Minimum ballast for an InP double-HBT power cell

Lecturer: Here is the problem. A model InP double-HBT power cell is biased at a collector current I_C = 40 mA with a collector supply V_CE = 3 V. Its substrate has been thinned from 600 µm to 50 µm and sits on a base plate at T_A = 300 K. The cell heats a square of side a = 20 µm on the substrate's top face.

Four parameters are assumed: a substrate thermal conductivity κ = 60 W/(m K), a thermal resistance R_dev = 600 K/W for the device layers above the substrate, a current gain β = 40, and a base-emitter voltage that falls by f = 1 mV/K at fixed collector current, taken at I_C = 40 mA. All results belong to this model.

The base is driven from a fixed dc voltage V_B, with no radio-frequency signal. V_B is reset for each ballast so that I_C is again 40 mA.

(a) Is the cell stable without ballast?
(b) What is the threshold ballast if it is all in the emitter, and what is it if it is all in the base?
(c) An emitter resistor R_E = 1 Ω is fitted. Which base resistor R_B brings the electrothermal loop gain G to 0.8?

Student: A fixed base voltage should fix the current. Why would there be a stability question at all?

Lecturer: Because the current also depends on temperature. Take the collector law

I_C = I_0 exp[(V_BE − V_a)/V_T], V_T = kT/q,

where T is the junction temperature, k is Boltzmann's constant, q is the elementary charge, and I_0 and V_a are constants. Solve for the voltage:

V_BE = V_a + (kT/q) ln(I_C/I_0).

Differentiate once at fixed temperature and once at fixed current:

(∂V_BE/∂I_C)_T = V_T/I_C
(∂V_BE/∂T)_I = −(k/q) ln(I_0/I_C) = −f.

The given f therefore fixes I_0. At fixed V_BE, a warmer junction carries more current, and more current makes more heat.

Student: Then put in the resistors. I would write V_B = V_BE + I_C R_E + I_B R_B.

Lecturer: The emitter resistor carries the emitter current, I_E = I_C + I_B. With constant β, I_B = I_C/β, so

V_B = V_BE + I_C [R_E (1 + 1/β) + R_B/β].

Now hold V_B fixed and let the junction warm by a small δT. The changes must cancel:

0 = −f δT + (V_T/I_C) δI_C + [R_E (1 + 1/β) + R_B/β] δI_C.

Define R_s = V_T/I_C + R_E (1 + 1/β) + R_B/β. Then

δI_C = f δT/R_s.

Student: So the current rises whatever ballast I choose. That sounds unstable in every case.

Lecturer: A rise in current is not yet a runaway. Compare the extra heat with the extra cooling. We need three premises:

1. V_CE is measured from the collector to the grounded end of the emitter resistor, and it stays fixed.
2. The heat is P = I_C V_CE. It includes the heat of the emitter resistor, which sits on the cell. The power from the base supply is left out.
3. The junction has one heat capacity C_th > 0 and one constant thermal resistance R_th to the base plate. The currents follow the temperature without delay.

The heat balance is

C_th dT/dt = V_CE I_C − (T − T_A)/R_th.

For a small disturbance, insert δI_C:

C_th d(δT)/dt = (V_CE f/R_s − 1/R_th) δT = −(1 − G) δT/R_th,

with the loop gain G = f R_th V_CE/R_s. The disturbance decays if G < 1, which is the ballasting condition:

f R_th V_CE < V_T/I_C + R_E (1 + 1/β) + R_B/β.

Student: I have seen it with plain R_E instead of R_E (1 + 1/β).

Lecturer: Dropping the positive term R_E/β makes the right side smaller. The shorter condition, f R_th V_CE < V_T/I_C + R_E + R_B/β, is therefore sufficient for stability, but it asks for slightly more emitter ballast than the full one. We keep the full one.

Student: Do the units work? The left side has kelvins and watts in it.

Lecturer: (V/K) × (K/W) × V = V²/W = V/A = Ω. Each term on the right is in ohms too.

Student: Then I need R_th, and you gave me a thickness.

Lecturer: Let the heat spread so that at depth z it fills a square of side a + 2z uniformly. A slice of thickness dz contributes dz/[κ (a + 2z)²]. Sum the slices down to the thickness t:

R_sub = ∫₀ᵗ dz/[κ (a + 2z)²] = (1/2κ) [1/a − 1/(a + 2t)] = t/[κ a (a + 2t)].

With the numbers,

R_sub = 50 µm/(60 W/(m K) × 20 µm × 120 µm) = 347 K/W.

The device layers are in series with the substrate:

R_th = 600 K/W + 347 K/W = 947 K/W.

Student: For V_T I'll take the value at the base plate, 25.9 mV.

Lecturer: The junction is hotter than the plate. The heat is

P = 40 mA × 3 V = 120 mW,

so the junction temperature is

T = 300 K + 947 K/W × 0.120 W = 414 K.

At that temperature V_T = 35.6 mV, and

V_T/I_C = 35.6 mV/40 mA = 0.891 Ω.

Your plate value would give 0.646 Ω. It understates the transistor's own stabilising term and so overstates the ballast.

Student: Fine. Part (a), then. The left side is

f R_th V_CE = 1 mV/K × 947 K/W × 3 V = 2.84 Ω.

Without ballast, R_s = 0.891 Ω.

Lecturer: So G = 2.84 Ω/0.891 Ω = 3.19. This exceeds 1, and the bare cell is unstable at this bias. That answers (a).

Student: Couldn't I thin the substrate further and avoid the ballast?

Lecturer: Test the extreme case, t = 0. Then R_th = R_dev, and the junction is at 372 K. The left side is 1.80 Ω against V_T/I_C = 0.801 Ω. The condition still fails, so in this model no amount of thinning replaces the ballast at this bias.

Student: Then I'll do (b). The missing resistance is

ΔR = f R_th V_CE − V_T/I_C = 2.84 Ω − 0.891 Ω = 1.95 Ω.

Lecturer: Put it in the emitter first, with R_B = 0:

R_E,min = ΔR/(1 + 1/β) = 1.95 Ω/1.025 = 1.90 Ω.

Now put it in the base, with R_E = 0:

R_B,min = β ΔR = 40 × 1.95 Ω = 78.0 Ω.

These are thresholds, where G = 1. For a decaying disturbance the resistor must exceed the threshold. That answers (b).

Student: The base resistor is much larger, so it must cost much more drive voltage.

Lecturer: Work out the two drops. In the emitter it is I_E R_E,min = I_C (1 + 1/β) R_E,min = I_C ΔR. In the base it is I_B R_B,min = (I_C/β) β ΔR = I_C ΔR. Both are 78.0 mV. The smaller base current compensates for the larger resistor.

Student: Then what did thinning buy us?

Lecturer: Repeat the calculation with t = 600 µm. The thermal resistance becomes 1010 K/W, and the emitter threshold becomes 2.07 Ω. Thinning has lowered the threshold by 0.167 Ω.

Student: For (c), why not use the threshold value plus a tiny bit? Stable is stable.

Lecturer: Suppose the base plate warms by δT_A. In the new steady state the junction warms by the plate's change plus the heat that its own response adds:

δT = δT_A + R_th V_CE δI_C = δT_A + G δT,

so

δT = δT_A/(1 − G).

As G approaches 1 from below, this factor grows without bound. At G = 0.8 it is 5: for a small change, the junction warms by that many kelvins per kelvin of the plate.

Student: So I set f R_th V_CE/R_s = G and solve for the base resistor:

R_B = β [f R_th V_CE/G − V_T/I_C − R_E (1 + 1/β)].

Lecturer: Yes. Term by term,

f R_th V_CE/G = 2.84 Ω/0.8 = 3.55 Ω
R_E (1 + 1/β) = 1 Ω × 1.025 = 1.025 Ω

and therefore

R_B = 40 × (3.55 − 0.891 − 1.025) Ω = 65.4 Ω.

That answers (c).

Student: One objection remains. You checked a single current. On the way up to 40 mA the cell passes through all the lower ones, and f changes with current.

Lecturer: Then follow the stability margin S = R_s − f R_th V_CE along the way, at the same V_CE. Write I for the running current. The steady junction temperature is T_A + R_th V_CE I, and f = (k/q) ln(I_0/I). Hence

S(I) = (k/q) (T_A/I + R_th V_CE) + R_E (1 + 1/β) + R_B/β − (k/q) R_th V_CE ln(I_0/I).

Differentiate:

dS/dI = (k/q) (R_th V_CE I − T_A)/I².

The product R_th V_CE I is the self-heating. At full current it is 114 K, below T_A = 300 K, and at lower currents it is smaller still. So dS/dI is negative all the way up, and S falls as the current rises. Since S is positive at 40 mA with the resistors from (c), it is positive at every lower current as well.

Without ballast the loop gain G = f R_th V_CE/R_s passes 1 well before the current reaches 40 mA, whereas with the resistors from (c) it stays below 1 all the way up. The plot shows G against the running current I at V_CE = 3 V and t = 50 µm, with f and T following the current; G < 1 means the same as S > 0. With the threshold ballast from (b), G reaches 1 only at 40 mA.

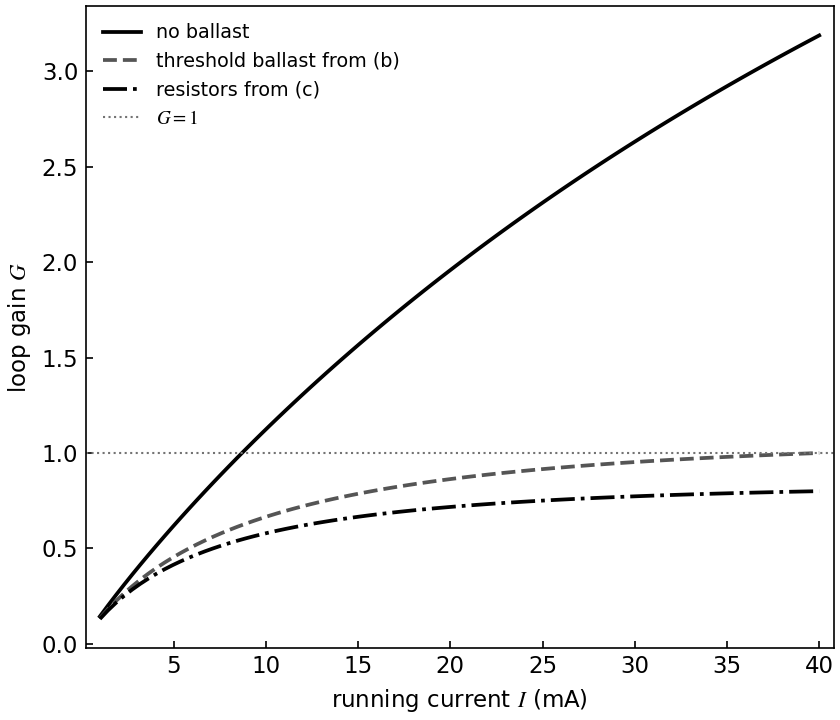

Student: So the highest current on that path sets the ballast.

Lecturer: Yes, for fixed V_CE and self-heating below T_A. The results are:

(a) G = 3.19 without ballast: unstable.
(b) Threshold R_E = 1.90 Ω with R_B = 0, or threshold R_B = 78.0 Ω with R_E = 0.
(c) R_B = 65.4 Ω together with R_E = 1 Ω gives G = 0.8.